\section*{How the f levels of a YbCl$_6$ octahedron respond to changes in bonding}

\subsection*{The question}

We model Yb$^{3+}$ ($4f^{13}$) in Cs$_2$NaYbCl$_6$ as one ion at the centre of a regular octahedron, with six chloride ligands at distance $R$ on the $\pm x$, $\pm y$ and $\pm z$ axes. Predict the sign and size of the response of its levels to each of these changes, made one at a time:
\begin{enumerate}
\item The f level rises, so that its gap to the ligand level widens by 10\%.
\item The $\pi$ interaction grows by 20\% at fixed $\sigma$ interaction.
\item All six bonds shorten by 1\%.
\item The spin--orbit constant falls by 10\%.
\item The two bonds on the $z$ axis shorten by 1\% while the other four stay fixed.
\end{enumerate}
For the first four, find the changes in the cubic crystal-field parameters and the excitation energies. For the fifth, find the splittings of the orbital levels. Energies are quoted as wavenumbers, and angular momenta are in units of $\hbar$.

\subsection*{One bond}

The seven f orbitals share one radial function and have energy $H_f$. Each ligand carries three p orbitals of energy $H_L$, with gap $G=H_f-H_L>0$. We omit ligand--ligand overlaps and couplings and take f--p mixing as the sole source of the ligand field.

About a bond axis, an f orbital with $m=0$ ($\lambda=\sigma$) or $|m|=1$ ($\lambda=\pi$) overlaps one p orbital by $S_\lambda$. The orbitals with $|m|=2$ ($\delta$) and $|m|=3$ ($\phi$) have no p partner, so their terms are zero in this model. Each interacting pair obeys
\begin{equation}
(H_f-E)(H_L-E)-(H_{fL}-ES_\lambda)^2=0 .
\end{equation}
We use the Wolfsberg--Helmholz coupling $H_{fL}=KS_\lambda(H_f+H_L)/2$ with an assumed $K=2$. For $|S_\lambda|\ll1$ and $|H_LS_\lambda|\ll G$ we work to second order in overlap. The upper root is then $H_f+e_\lambda$, with
\begin{equation}\label{eq:e}
e_\lambda=\frac{(H_{fL}-H_fS_\lambda)^2}{G}=\frac{H_L^2S_\lambda^2}{G}>0 .
\end{equation}
At this order the six ligands contribute additively, which gives the angular overlap operator
\begin{equation}\label{eq:V}
V=\sum_{\text{ligands}}\left(e_\sigma P_\sigma+e_\pi P_\pi\right).
\end{equation}
Here $P_\sigma$ and $P_\pi$ project on the $m=0$ and $|m|=1$ orbitals about each bond.

\subsection*{Six bonds}

In $O_h$ the f orbitals span $a_{2u}+t_{2u}+t_{1u}$. Each representation occurs once, so one member of each gives its energy as an expectation value of $V$. We write the members as real functions on the unit sphere, normalised to $\int f^2\,d\Omega=4\pi/7$:
\begin{equation}
f_{xyz}=\sqrt{15}\,xyz,\quad
f_{z(x^2-y^2)}=\tfrac{\sqrt{15}}{2}\,z(x^2-y^2),\quad
f_{z^3}=\tfrac12 z(5z^2-3).
\end{equation}
The other members of the triplets follow by cyclic permutation of $x$, $y$, $z$.

With this normalisation, the $m=0$ function about any axis has value 1 and zero slope at the pole. The two real $|m|=1$ functions vanish there and have slope $\sqrt6$ in perpendicular directions, while those with $|m|\ge2$ have zero value and slope. The weights of an orbital towards a ligand in direction $\mathbf n$ are therefore
\begin{equation}
w_\sigma=f(\mathbf n)^2,\qquad w_\pi=\tfrac16\,|\nabla_{\!\perp}f(\mathbf n)|^2 ,
\end{equation}
where $\nabla_{\!\perp}$ is the gradient along the sphere. Per ligand they are:
\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{on $\pm z$} & \multicolumn{2}{c}{on $\pm x$, $\pm y$}\\
Orbital & $w_\sigma$ & $w_\pi$ & $w_\sigma$ & $w_\pi$\\
\hline
$f_{xyz}$ ($a_{2u}$) & 0 & 0 & 0 & 0\\
$f_{z(x^2-y^2)}$ ($t_{2u}$) & 0 & 0 & 0 & $5/8$\\
$f_{z^3}$ ($t_{1u}$) & 1 & 0 & 0 & $3/8$\\
\hline
\end{tabular}
\end{center}
Adding two axial and four equatorial ligands gives the levels, measured from $H_f$:
\begin{equation}\label{eq:levels}
\varepsilon(a_{2u})=0,\qquad
\varepsilon(t_{2u})=\tfrac52e_\pi,\qquad
\varepsilon(t_{1u})=2e_\sigma+\tfrac32e_\pi .
\end{equation}
Their sum with degeneracies 1, 3, 3 is $6(e_\sigma+2e_\pi)$. This equals the trace of Eq.~\eqref{eq:V}, to which each ligand contributes one $\sigma$ and two $\pi$ orbitals. The two splittings are
\begin{equation}\label{eq:split}
\Delta=\varepsilon(t_{2u})-\varepsilon(a_{2u})=\tfrac52e_\pi,\qquad
\Theta=\varepsilon(t_{1u})-\varepsilon(t_{2u})=2e_\sigma-e_\pi .
\end{equation}

\subsection*{Crystal-field parameters}

We use Wybourne's normalisation, $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, with Condon--Shortley phases and the axes above. The traceless part of the one-electron operator $V$ is
\begin{equation}
V_c=B_4\Big[C^4_0+\sqrt{\tfrac5{14}}\,(C^4_4+C^4_{-4})\Big]
+B_6\Big[C^6_0-\sqrt{\tfrac72}\,(C^6_4+C^6_{-4})\Big].
\end{equation}
The integrals over three spherical harmonics give, in the basis $|m\rangle$,
\begin{equation}
\begin{aligned}
\langle0|V_c|0\rangle&=\tfrac2{11}B_4+\tfrac{100}{429}B_6,\\
\langle\pm2|V_c|\pm2\rangle&=-\tfrac7{33}B_4+\tfrac{10}{143}B_6,\\
\langle2|V_c|{-2}\rangle&=\tfrac5{33}B_4-\tfrac{70}{143}B_6 .
\end{aligned}
\end{equation}
The orbital $f_{z^3}$ corresponds to $|0\rangle$, while $f_{z(x^2-y^2)}$ and $f_{xyz}$ correspond to the sum and difference of $|2\rangle$ and $|{-2}\rangle$. Hence $\Delta=\tfrac{10}{33}B_4-\tfrac{140}{143}B_6$ and $\Theta=\tfrac8{33}B_4+\tfrac{280}{429}B_6$. Inverting these relations, the two splittings fix both parameters:
\begin{equation}\label{eq:B}
\begin{aligned}
B_4&=\tfrac34(2\Delta+3\Theta)=\tfrac32(3e_\sigma+e_\pi),\\
B_6&=\tfrac{39}{280}(5\Theta-4\Delta)=\tfrac{39}{56}(2e_\sigma-3e_\pi).
\end{aligned}
\end{equation}

\subsection*{One hole with spin--orbit coupling}

We add $\zeta\,\mathbf l\cdot\mathbf s$ with a single constant $\zeta>0$. In Bethe's double-group labels, with parity omitted, $a_{2u}$ becomes $\Gamma_7$, $t_{2u}$ becomes $\Gamma_7+\Gamma_8$, and $t_{1u}$ becomes $\Gamma_6+\Gamma_8$. The levels $\Gamma_6$ and $\Gamma_7$ are doublets and $\Gamma_8$ is a quartet.

Projected on $t_{2u}$ and $t_{1u}$, $\mathbf l$ acts as $\tfrac12\tilde{\mathbf l}$ and $-\tfrac32\tilde{\mathbf l}$ respectively, where $\tilde{\mathbf l}$ is an angular momentum of 1. The product $\tilde{\mathbf l}\cdot\mathbf s$ is $\tfrac12$ on the quartet and $-1$ on the doublet, which fixes the diagonal elements. At $V=0$ each $2\times2$ block must have the eigenvalues $\tfrac32\zeta$ ($j=7/2$) and $-2\zeta$ ($j=5/2$), which fixes the off-diagonal elements up to a phase. Thus $h_6=\varepsilon(t_{1u})+\tfrac32\zeta$ and
\begin{equation}
h_7=\begin{pmatrix}\varepsilon(a_{2u})&\sqrt3\,\zeta\\ \sqrt3\,\zeta&\varepsilon(t_{2u})-\tfrac12\zeta\end{pmatrix},\quad
h_8=\begin{pmatrix}\varepsilon(t_{2u})+\tfrac14\zeta&\tfrac{3\sqrt5}{4}\zeta\\ \tfrac{3\sqrt5}{4}\zeta&\varepsilon(t_{1u})-\tfrac34\zeta\end{pmatrix}.
\end{equation}

The configuration $4f^{13}$ has the single term $^2F$, so electron repulsion shifts its fourteen states equally. The energy of a state is a constant minus the energy of the empty spin-orbital, and the level order is inverted. Subtracting the eigenvalues of $h_8$ and $h_7$ from $h_6$ gives the energies above $\Gamma_6$:
\begin{equation}\label{eq:full}
\begin{aligned}
E_8,\;E_8'&=\tfrac74\zeta+\tfrac12\Theta\mp\tfrac12\sqrt{\tfrac{49}4\zeta^2-2\Theta\zeta+\Theta^2},\\
E_7,\;E_7'&=\tfrac74\zeta+\Theta+\tfrac12\Delta\mp\tfrac12\sqrt{\tfrac{49}4\zeta^2-\Delta\zeta+\Delta^2}.
\end{aligned}
\end{equation}
Unprimed levels take the minus sign and derive from $^2F_{7/2}$; primed levels derive from $^2F_{5/2}$. Since $E_8E_8'=\tfrac94\zeta\Theta$ and $(E_7-\Theta)(E_7'-\Theta)=2\zeta\Delta$, the ground state is $\Gamma_6$ when both splittings are positive. For $\Delta,\Theta\ll\zeta$, expansion to second order gives
\begin{equation}\label{eq:series}
E_8\approx\tfrac9{14}\Theta-\tfrac{45}{686}\frac{\Theta^2}{\zeta},\qquad
E_7\approx\Theta+\tfrac47\Delta-\tfrac{24}{343}\frac{\Delta^2}{\zeta}.
\end{equation}
With Eq.~\eqref{eq:split}, the first-order terms become our rules for estimating a response:
\begin{equation}\label{eq:rule}
\delta E_8\approx\tfrac97\,\delta e_\sigma-\tfrac9{14}\,\delta e_\pi,\qquad
\delta E_7\approx2\,\delta e_\sigma+\tfrac37\,\delta e_\pi .
\end{equation}

\subsection*{Reference state}

We assume $e_\sigma=250$, $e_\pi=100$ and $\zeta=2900$~cm$^{-1}$. All numerical results below belong to this model and are not data on the compound. The splittings are $\Delta=250$ and $\Theta=400$~cm$^{-1}$, so $B_4=1275$ and $B_6=139.3$~cm$^{-1}$. The excitation energies are $E_8=253.5$, $E_7=541.3$, $E_8'=10297$ and $E_7'=10659$~cm$^{-1}$. For changes 1 to 4, each calculation re-evaluates Eqs.~\eqref{eq:split}, \eqref{eq:B} and \eqref{eq:full} with the changed parameters.

\subsection*{Change 1: a wider gap}

\paragraph{Reasoning.} We raise $H_f$ at fixed $H_L$ and fixed overlaps. By Eq.~\eqref{eq:e}, both $e_\lambda$ scale as $1/G$ and fall by 9.1\%. Both splittings and both crystal-field parameters fall by that fraction, leaving $B_6/B_4$ unchanged. The ground multiplet contracts: Eq.~\eqref{eq:rule} predicts $\delta E_8\approx-23.4$ and $\delta E_7\approx-49.4$~cm$^{-1}$.

\paragraph{Calculation.} We find $\delta B_4=-115.9$, $\delta B_6=-12.7$, $\delta E_8=-22.7$ and $\delta E_7=-49.1$~cm$^{-1}$. The levels fall by less than estimated because the negative second-order terms of Eq.~\eqref{eq:series} also shrink.

\subsection*{Change 2: a stronger $\pi$ interaction}

\paragraph{Reasoning.} Here $\delta e_\pi=20$~cm$^{-1}$. In Eq.~\eqref{eq:levels}, $t_{2u}$ rises with coefficient $5/2$ and $t_{1u}$ with $3/2$, so $\Delta$ opens while $\Theta$ closes. By Eq.~\eqref{eq:B}, $B_4$ rises and $B_6$ falls. The energy $E_8$ follows $\Theta$ and must fall, although the interaction has become stronger. In $E_7$ the gain from $\Delta$ outweighs the loss from $\Theta$. The estimates are $\delta E_8\approx-12.9$ and $\delta E_7\approx8.6$~cm$^{-1}$.

\paragraph{Calculation.} We find $\delta E_8=-12.5$ and $\delta E_7=7.9$~cm$^{-1}$, with the predicted opposite signs. The parameter $B_4$ rises by 2.4\% and $B_6$ falls by 30.0\%. If $e_\pi$ keeps growing, $B_6$ changes sign at $e_\pi=\tfrac23e_\sigma$. At $e_\pi=2e_\sigma$ the splitting $\Theta$ changes sign, and the product $E_8E_8'=\tfrac94\zeta\Theta$ shows that $\Gamma_8$ then drops below $\Gamma_6$.

The two levels move apart as $e_\pi$ grows at fixed $e_\sigma=250$ and $\zeta=2900$~cm$^{-1}$: in the figure $E_7$ rises, while $E_8$ falls and crosses the $\Gamma_6$ level at $e_\pi=500$~cm$^{-1}$. The first-order terms of Eq.~\eqref{eq:series} follow the full $E_8$ of Eq.~\eqref{eq:full} closely over the whole range, but increasingly overestimate $E_7$ as $\Delta$ opens.

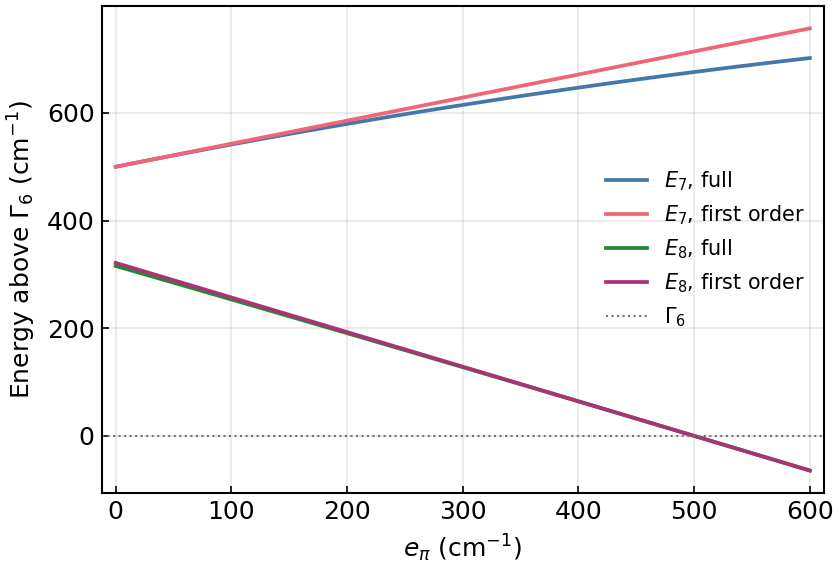

\subsection*{Change 3: uniform compression}

\paragraph{Reasoning.} We hold $H_f$ and $H_L$ fixed and assume $S_\lambda^2\propto R^{-n_\lambda}$, with assumed exponents $n_\sigma=5$ and $n_\pi=7$. For $R\to(1-\kappa)R$, each $e_\lambda$ is multiplied by $(1-\kappa)^{-n_\lambda}$, so $\delta e_\lambda\approx n_\lambda\kappa e_\lambda$. Any nonzero combination $X=ae_\sigma+be_\pi$ then responds to first order as
\begin{equation}
\frac{\delta X}{X}\approx n_X\kappa,\qquad
n_X=n_\sigma+(n_\pi-n_\sigma)\frac{be_\pi}{X}.
\end{equation}
For $B_4$ both coefficients are positive, and $n_X=5.24$ lies between the two exponents. For $\Theta$ and $B_6$ the faster-growing $\pi$ term is subtracted, which lowers $n_X$ below $n_\sigma$, to 4.50 and 2.00 respectively. All three should rise, with $B_6$ rising least in relative terms. It would fall instead if $n_\pi/n_\sigma$ exceeded $2e_\sigma/(3e_\pi)=1.67$. Equation~\eqref{eq:rule} predicts $\delta E_8\approx11.6$ and $\delta E_7\approx28.0$~cm$^{-1}$.

\paragraph{Calculation.} The full power laws give $\delta e_\sigma=12.88$ and $\delta e_\pi=7.29$~cm$^{-1}$. Then $B_4$ rises by 5.40\% and $B_6$ by 1.95\%. The levels move by $\delta E_8=11.5$ and $\delta E_7=28.7$~cm$^{-1}$.

\subsection*{Change 4: weaker spin--orbit coupling}

\paragraph{Reasoning.} The operator $V$ contains no $\zeta$, so $B_4$ and $B_6$ stay fixed. The primed levels should move by about $\tfrac72\delta\zeta=-1015$~cm$^{-1}$. The unprimed levels respond through the second-order terms of Eq.~\eqref{eq:series}: each is pushed down harder as the primed level of the same symmetry approaches. Evaluating those terms at the old and new $\zeta$ gives $\delta E_8\approx-0.402$ and $\delta E_7\approx-0.168$~cm$^{-1}$.

\paragraph{Calculation.} We find $\delta E_8'=-1014.6$ and $\delta E_7'=-1014.8$~cm$^{-1}$, against $\delta E_8=-0.411$ and $\delta E_7=-0.169$~cm$^{-1}$. The unprimed levels move by less than a thousandth as much as the primed ones.

\subsection*{Change 5: axial compression}

\paragraph{Reasoning.} The symmetry drops to $D_{4h}$. The two ligands on $\pm z$ acquire the increments $\delta e_\lambda$ of change 3, so each orbital shifts to first order by $2(w_\sigma\delta e_\sigma+w_\pi\delta e_\pi)$, with its weights towards $z$. Cyclic permutation of the table supplies these weights.

In $t_{1u}$, $f_{z^3}$ rises by $2\delta e_\sigma$, while $f_{x^3}$ and $f_{y^3}$ rise by $\tfrac34\delta e_\pi$. In $t_{2u}$, $f_{z(x^2-y^2)}$ stays fixed, while its two partners rise by $\tfrac54\delta e_\pi$. Let $D_1$ be the height of $f_{z^3}$ above its partners and $D_2$ the depth of $f_{z(x^2-y^2)}$ below its partners. With $\delta e_\lambda\approx n_\lambda\kappa e_\lambda$, both are positive: $D_1\approx19.75$ and $D_2\approx8.75$~cm$^{-1}$.

\paragraph{Calculation.} Both pairs now transform as $e_u$ and mix, while the other three orbitals each have a representation of their own. The coupling has magnitude $2\sqrt{\tfrac38\cdot\tfrac58}\,\delta e_\pi=\tfrac{\sqrt{15}}4\delta e_\pi$, and the diagonal separation is $d=\Theta-\tfrac12\delta e_\pi$. Diagonalisation pushes the upper pair up and the lower pair down by
\begin{equation}
\eta=\sqrt{\tfrac14d^2+\tfrac{15}{16}(\delta e_\pi)^2}-\tfrac12d ,
\end{equation}
so that
\begin{equation}
D_1=2\delta e_\sigma-\tfrac34\delta e_\pi-\eta,\qquad
D_2=\tfrac54\delta e_\pi-\eta .
\end{equation}
The full power laws give $\eta=0.13$, $D_1=20.18$ and $D_2=8.99$~cm$^{-1}$. The trace of $V$ grows by $2(\delta e_\sigma+2\delta e_\pi)$, one third of its growth under uniform compression. Because the cubic operator $V_c$ leaves both triplets degenerate, no choice of $B_4$ and $B_6$ reproduces these two splittings.